\section*{Mittag-Leffler expansion of $\coth z$ and $\cot z$}

\subsection*{1. Conventions and statement}

The variable $z$ is complex; $n$, $j$ and $N$ are positive integers, and $m$ is any integer. Closed contours run counterclockwise.

The equation $\sinh z=0$ means $e^{2z}=1$, so its roots form the set $P$ of points $im\pi$. There the derivative of $\sinh z$ is $\cosh(im\pi)=(-1)^m\neq0$. Hence $\coth z=\cosh z/\sinh z$ has a simple pole of residue $1$ at each point of $P$ and is holomorphic elsewhere.

The result to be proved is
\begin{equation}
\coth z=\frac1z+\sum_{n=1}^{\infty}\frac{2z}{z^2+n^2\pi^2},\qquad z\notin P.
\label{eq:coth}
\end{equation}
For $|z|\le\rho$ and $n\pi\ge2\rho$ we have $|z^2+n^2\pi^2|\ge\frac34n^2\pi^2$, so the $n$th term has modulus at most $8\rho/(3n^2\pi^2)$. By the Weierstrass test the series converges absolutely and uniformly on every compact set that avoids $P$.

Each term joins the principal parts of two opposite poles:
\begin{equation}
\frac{2z}{z^2+n^2\pi^2}=\frac1{z-in\pi}+\frac1{z+in\pi}.
\end{equation}
Taken singly, these fractions have moduli asymptotic to $1/(n\pi)$ and are not absolutely summable. The pairing is therefore part of the statement.

Since $\cot z=i\coth(iz)$, replacing $z$ by $iz$ in \eqref{eq:coth} and multiplying by $i$ gives
\begin{equation}
\cot z=\frac1z+\sum_{n=1}^{\infty}\frac{2z}{z^2-n^2\pi^2},\qquad z\neq m\pi.
\label{eq:cot}
\end{equation}
The substitution is reversible, so a proof of \eqref{eq:coth} proves both expansions.

\subsection*{2. Route A: residues inside growing squares}

\paragraph{Contours.}
In the plane of $w=p+iq$, with $p$ and $q$ real, let $\Gamma_N$ be the square with corners $a_N(\pm1\pm i)$, where
\begin{equation}
a_N=\left(N+\tfrac12\right)\pi.
\end{equation}
It crosses the imaginary axis midway between poles and encloses the points $im\pi$ with $|m|\le N$. Its length is $8a_N$, and $|w|\ge a_N$ on it.

\paragraph{A bound independent of $N$.}
The addition theorems give
\begin{align}
\sinh w&=\sinh p\cos q+i\cosh p\sin q,\\
\cosh w&=\cosh p\cos q+i\sinh p\sin q.
\end{align}
Take squared moduli and use $\cosh^2p=1+\sinh^2p$:
\begin{equation}
|\coth w|^2=\frac{\sinh^2p+\cos^2q}{\sinh^2p+\sin^2q}.
\label{eq:mod}
\end{equation}
On the horizontal sides $\cos q=0$ and $\sin^2q=1$, so \eqref{eq:mod} equals $\tanh^2p<1$. On the vertical sides $|p|=a_N>\pi/2$. There the numerator is at most $\cosh^2p$ and the denominator at least $\sinh^2p$, so $|\coth w|\le\coth a_N$. Because $\coth$ decreases along the positive real axis,
\begin{equation}
|\coth w|\le M=\coth\frac{\pi}{2}\qquad\text{on every }\Gamma_N,
\label{eq:M}
\end{equation}
where $M$ has the value 1.090.

\paragraph{Kernel.}
Fix $z\notin P$ and take $N$ so large that $a_N>|z|$. To outweigh the length $8a_N$, choose a kernel that falls as $w^{-2}$, namely half the difference of two Cauchy kernels:
\begin{equation}
K(w)=\frac12\left(\frac1{w-z}-\frac1{w+z}\right)=\frac{z}{w^2-z^2}.
\end{equation}
Define
\begin{equation}
E_N(z)=\frac1{2\pi i}\oint_{\Gamma_N}K(w)\coth w\,dw.
\label{eq:E}
\end{equation}

\paragraph{Residues.}
The points $z$, $-z$ and $im\pi$ are distinct because $z\notin P$, so all poles of the integrand are simple. The residues at $w=z$ and $w=-z$ add up to
\begin{equation}
\tfrac12\coth z-\tfrac12\coth(-z)=\coth z,
\label{eq:odd}
\end{equation}
since $\coth$ is odd. At $w=im\pi$ the residue of $\coth w$ is $1$, so that of the integrand is
\begin{equation}
K(im\pi)=-\frac{z}{z^2+m^2\pi^2}.
\end{equation}
The pole $m=0$ contributes $-1/z$, and the poles $m=\pm n$ contribute equally. The residue theorem gives
\begin{equation}
E_N(z)=\coth z-\frac1z-\sum_{n=1}^{N}\frac{2z}{z^2+n^2\pi^2}.
\label{eq:rem}
\end{equation}
Thus the contour integral is the remainder of \eqref{eq:coth} after $N$ terms.

\paragraph{Limit.}
On $\Gamma_N$ we have $|w^2-z^2|\ge a_N^2-|z|^2$. Bound the integral \eqref{eq:E} by the length of the contour times the largest modulus of the integrand, and use \eqref{eq:M}:
\begin{equation}
|E_N(z)|\le\frac{8a_N}{2\pi}\,\frac{M|z|}{a_N^2-|z|^2}
=\frac{4M}{\pi}\,\frac{a_N|z|}{a_N^2-|z|^2}.
\label{eq:bound}
\end{equation}
The right side tends to zero as $N\to\infty$, uniformly for $z$ in a bounded set. With \eqref{eq:rem} this proves \eqref{eq:coth}.

\subsection*{3. Route B: eigenfunctions of diffusion in a sphere}

\paragraph{Boundary-value problem.}
Model a porous alumina pellet as a homogeneous, isothermal sphere of radius $R$, in which a dilute process gas of concentration $c(r)$ decomposes. The flux is $-D\nabla c$ and the rate of consumption per unit pellet volume is $kc$, with positive constants $D$ and $k$. The surface is held at $c_s>0$, and $c$ is bounded at the centre. In the steady state
\begin{equation}
\frac{D}{r^2}\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=kc,\qquad c(R)=c_s.
\label{eq:pellet}
\end{equation}
Introduce a scaled radius, a scaled profile and the Thiele modulus, here based on the radius:
\begin{equation}
x=\frac rR,\qquad u=\frac{xc}{c_s},\qquad \phi=R\sqrt{\frac kD}.
\label{eq:phi}
\end{equation}
With primes for $d/dx$, the identity $x^{-2}(x^2c')'=x^{-1}(xc)''$ turns \eqref{eq:pellet} into the case $z=\phi$ of
\begin{equation}
u''=z^2u,\qquad u(0)=0,\qquad u(1)=1.
\label{eq:bvp}
\end{equation}
From here on let $z$ be any complex number outside $P$. The general solution is $A\sinh zx+B\cosh zx$. The condition at $x=0$ sets $B=0$, and the condition at $x=1$ fixes $A$ because $\sinh z\neq0$:
\begin{equation}
u(x)=\frac{\sinh zx}{\sinh z}.
\end{equation}

\paragraph{A moment in closed form.}
Define $J(z)=\int_0^1xu\,dx$. One integration by parts gives
\begin{equation}
J(z)=\frac1{\sinh z}\left[\frac{x\cosh zx}{z}-\frac{\sinh zx}{z^2}\right]_0^1
=\frac{\coth z}{z}-\frac1{z^2}.
\label{eq:J}
\end{equation}

\paragraph{Modes.}
The functions $e_n(x)=\sqrt2\sin n\pi x$ satisfy $e_n''=-n^2\pi^2e_n$, vanish at both ends and are orthonormal in $L^2(0,1)$. To see that they are complete, let $f\in L^2(0,1)$ be orthogonal to all of them. Its odd extension to $(-1,1)$ then has no nonzero Fourier coefficient, so its Fej\'er means vanish. By Fej\'er's theorem these means converge in $L^2$ to the extension, whence $f=0$.

\paragraph{Coefficients.}
Let $b_n=\int_0^1ue_n\,dx$. Green's identity reads
\begin{equation}
\int_0^1\left(u''e_n-ue_n''\right)dx=\Big[u'e_n-ue_n'\Big]_0^1.
\end{equation}
By \eqref{eq:bvp} the left side is $(z^2+n^2\pi^2)b_n$. On the right, $e_n$ vanishes at both ends and $u$ at the lower end, which leaves $-e_n'(1)=\sqrt2\,(-1)^{n+1}n\pi$. Therefore
\begin{equation}
b_n=\frac{\sqrt2\,(-1)^{n+1}n\pi}{z^2+n^2\pi^2}.
\label{eq:b}
\end{equation}
The function $x$ solves \eqref{eq:bvp} with $z=0$, so the same step gives its coefficients:
\begin{equation}
d_n=\int_0^1xe_n\,dx=\frac{\sqrt2\,(-1)^{n+1}}{n\pi}.
\label{eq:d}
\end{equation}

\paragraph{The same moment as a series.}
Let $S_N=\sum_{n=1}^Nd_ne_n$, and write $\|\cdot\|$ for the $L^2$ norm. The Cauchy--Schwarz inequality gives
\begin{equation}
\left|J-\sum_{n=1}^Nd_nb_n\right|=\left|\int_0^1(x-S_N)\,u\,dx\right|\le\|x-S_N\|\,\|u\|.
\label{eq:CS}
\end{equation}
The norm of $u$ is finite since $u$ is continuous, and $\|x-S_N\|\to0$ by completeness. In the product $d_nb_n$ the signs and the factors $n\pi$ cancel, so
\begin{equation}
J(z)=\sum_{n=1}^{\infty}\frac{2}{z^2+n^2\pi^2}.
\label{eq:Jsum}
\end{equation}
Equate \eqref{eq:J} with \eqref{eq:Jsum}, multiply by $z$ and add $1/z$. This proves \eqref{eq:coth} for every $z\notin P$.

\subsection*{4. Taylor series and its radius}

Put $L(z)=\coth z-1/z$, with $L(0)=0$. For $|z|<\pi$ each term of \eqref{eq:coth} is a geometric series:
\begin{equation}
\frac{2z}{z^2+n^2\pi^2}=2\sum_{j=1}^{\infty}(-1)^{j-1}\frac{z^{2j-1}}{(n\pi)^{2j}}.
\end{equation}
The moduli of all terms of the double series add up to $\sum_n2|z|/(n^2\pi^2-|z|^2)$, which is finite, so the two sums may be exchanged. With $\zeta(s)=\sum_nn^{-s}$,
\begin{equation}
L(z)=2\sum_{j=1}^{\infty}(-1)^{j-1}\frac{\zeta(2j)}{\pi^{2j}}\,z^{2j-1}.
\label{eq:taylor}
\end{equation}
Since $1<\zeta(2j)\le\zeta(2)$, the root test gives the radius of convergence $\pi$, the distance from the origin to the poles $\pm i\pi$. For $|z|\ge\pi$ every term has modulus above $2/\pi$, so the series diverges on the circle as well as outside it.

To evaluate the coefficients, use $d\coth z/dz=1-\coth^2z$, which becomes
\begin{equation}
\frac{dL}{dz}+\frac{2L}{z}=1-L^2.
\end{equation}
Insert $L=t_1z+t_3z^3+t_5z^5+\cdots$ and compare powers: $3t_1=1$, $5t_3=-t_1^2$ and $7t_5=-2t_1t_3$. Hence, for $0<|z|<\pi$,
\begin{align}
\coth z-\frac1z&=\frac z3-\frac{z^3}{45}+\frac{2z^5}{945}-\cdots,\label{eq:series}\\
\cot z-\frac1z&=-\frac z3-\frac{z^3}{45}-\frac{2z^5}{945}-\cdots.
\end{align}
Comparison with \eqref{eq:taylor} yields $\zeta(2)=\pi^2/6$, $\zeta(4)=\pi^4/90$ and $\zeta(6)=\pi^6/945$.

\subsection*{5. Effectiveness factor of the pellet}

The effectiveness factor $\eta$ is the total rate of consumption divided by the rate of a pellet filled uniformly at $c_s$:
\begin{equation}
\eta=\frac{\int_0^Rkc\,4\pi r^2\,dr}{\frac43\pi R^3kc_s}=3\int_0^1xu\,dx=3J(\phi).
\end{equation}
Equations \eqref{eq:J} and \eqref{eq:Jsum} give its two forms,
\begin{equation}
\eta=\frac{3(\phi\coth\phi-1)}{\phi^2}=\sum_{n=1}^{\infty}\frac{6}{\phi^2+n^2\pi^2}.
\label{eq:eta}
\end{equation}
In terms of the rate constant,
\begin{equation}
\eta=\sum_{n=1}^{\infty}\frac{W_n}{1+k/\kappa_n},\qquad
W_n=\frac{6}{n^2\pi^2},\qquad \kappa_n=\frac{n^2\pi^2D}{R^2}.
\end{equation}
The weights $W_n$ are positive and add up to $1$, by the value of $\zeta(2)$. So for $k>0$ the factor $\eta$ lies between $0$ and $1$ and is a decreasing, convex function of $k$. Continued to complex $k$, it has simple poles at $k=-\kappa_n$.

\paragraph{Power series.}
Since $\eta=3L(\phi)/\phi$, the first three terms from \eqref{eq:series} are
\begin{equation}
\eta_{\mathrm T}=1-\frac{\phi^2}{15}+\frac{2\phi^4}{315}.
\label{eq:etaT}
\end{equation}
The full series converges for $\phi<\pi$, that is for $k<\kappa_1$. The pole at the negative value $k=-\kappa_1$ thus limits the expansion at positive $k$, where $\eta$ is smooth. For $\phi<\pi$ the terms alternate in sign and fall in modulus, so Leibniz's rule gives
\begin{equation}
0<\eta_{\mathrm T}-\eta<\frac{6\zeta(8)}{\pi^8}\,\phi^6.
\label{eq:leib}
\end{equation}

\paragraph{Truncated pole sum.}
Let $\eta_N$ be the sum of the first $N$ terms in \eqref{eq:eta}. The terms decrease with $n$, so the omitted part lies between two values of the integral
\begin{equation}
T(s)=\int_s^\infty\frac{6\,d\nu}{\phi^2+\pi^2\nu^2}=\frac{6}{\pi\phi}\arctan\frac{\phi}{\pi s}.
\end{equation}
For every $\phi>0$ this gives
\begin{equation}
\eta_N+T(N+1)<\eta<\eta_N+T(N).
\label{eq:bracket}
\end{equation}
As $sT(s)\to6/\pi^2$ for $s\to\infty$, it follows that $N(\eta-\eta_N)\to6/\pi^2$. Because $\eta-\eta_N=3E_N(\phi)/\phi$, the order $1/N$ of the bound \eqref{eq:bound} cannot be improved.

\paragraph{Numbers.}
Take a radius of 2 mm, an assumed effective diffusivity of 1 mm$^2$/s and the three assumed rate constants in the table. The results belong to this model pellet. The limit $\kappa_1$ of the power series is 2.47 s$^{-1}$.

\begin{center}
\begin{tabular}{lccc}
\hline
$k$ in s$^{-1}$ (assumed) & 0.25 & 1 & 4 \\
\hline
$\phi$ & 1 & 2 & 4 \\
$\eta$, closed form & 0.9391 & 0.8060 & 0.5630 \\
$\eta_{10}$ & 0.8813 & 0.7482 & 0.5054 \\
$\eta_{10}+T(11)$ & 0.9365 & 0.8034 & 0.5605 \\
$\eta_{10}+T(10)$ & 0.9420 & 0.8089 & 0.5659 \\
$\eta_{\mathrm T}$ & 0.9397 & 0.8349 & 1.5587 \\
\hline
\end{tabular}
\end{center}

The bracket \eqref{eq:bracket} holds in all three columns. The first two have $\phi<\pi$ and obey \eqref{eq:leib}. In the third $\phi>\pi$, and the polynomial \eqref{eq:etaT} exceeds $1$, the upper limit of $\eta$.

Compared with the closed form $\eta$, the polynomial $\eta_{\mathrm T}$ is the better approximation at small $\phi$ and the truncated pole sum $\eta_{10}$ the better one at large $\phi$, as the plot against the Thiele modulus shows. The polynomial follows $\eta$ closely at first, but turns upward before $\phi=\pi$, the radius of convergence of the full power series. The pole sum stays below $\eta$ by a nearly constant 0.058 over the plotted range, on both sides of $\phi=\pi$.

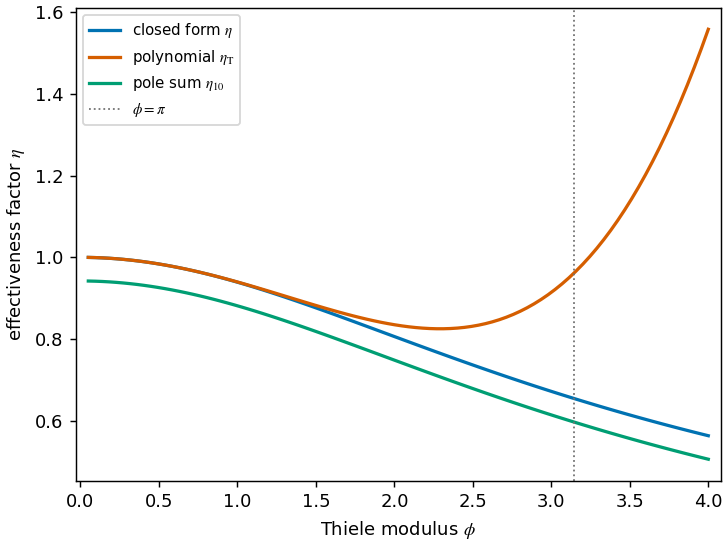

\subsection*{6. What each route assumes}

\paragraph{Route A.}
The tools are the residue theorem and the length estimate of a contour integral. Three properties of $\coth$ enter.
\begin{enumerate}
\item It is meromorphic in the whole plane, with pole set $P$, each pole simple and of residue $1$. This fixes the terms of the series.
\item It is odd, as used in \eqref{eq:odd}. The function $\coth z+1$ has the same poles and residues and is bounded on the squares, but the kernel returns its odd part and loses the constant.
\item It is bounded on the squares, independently of $N$. The function $\coth z+z$ is odd and has the same poles and residues, but its extra term adds $z$ to the integral \eqref{eq:E} for every $N$, so its remainder does not vanish.
\end{enumerate}
Any function with these three properties passes through the same steps and equals the right side of \eqref{eq:coth}. They therefore characterise $\coth z$, and the two counterexamples show that neither the second nor the third can be dropped.

\paragraph{Route B.}
The tools are integration by parts in a real variable, the Cauchy--Schwarz inequality and Fej\'er's theorem. The number $z$ is a fixed parameter, so no analytic continuation and no bound at large $|z|$ enter. There are three premises.
\begin{enumerate}
\item The problem \eqref{eq:bvp} has a twice continuously differentiable solution, which holds for $z\notin P$. At $z=\pm in\pi$, Green's identity would equate zero with $\sqrt2\,(-1)^{n+1}n\pi$, so no solution exists. The nonzero poles are thus the points where $-z^2$ is an eigenvalue of $-d^2/dx^2$ with zero end values.
\item The modes are complete. With one mode left out the rest would still be orthonormal and \eqref{eq:b} and \eqref{eq:d} would still hold, but \eqref{eq:Jsum} would lack a nonzero term. Completeness removes the remainder here, as the contour bound does in Route A.
\item The expansion is used under an integral, as in \eqref{eq:CS}, where convergence in the mean suffices. At $x=1$ the series $\sum_nb_ne_n$ gives $0$ although $u(1)=1$. Its termwise derivative there has terms $-2n^2\pi^2/(z^2+n^2\pi^2)$, which tend to $-2$, and so diverges.
\end{enumerate}

\paragraph{The pellet.}
Steady state, spherical symmetry, uniform temperature, constant $D$, first-order consumption and a fixed surface concentration are the premises of \eqref{eq:pellet}. They identify $3J(\phi)$ with the effectiveness factor and so set the range of validity of Section 5. The proof in Route B starts from \eqref{eq:bvp}, so \eqref{eq:coth}, \eqref{eq:cot} and \eqref{eq:taylor} hold independently of them.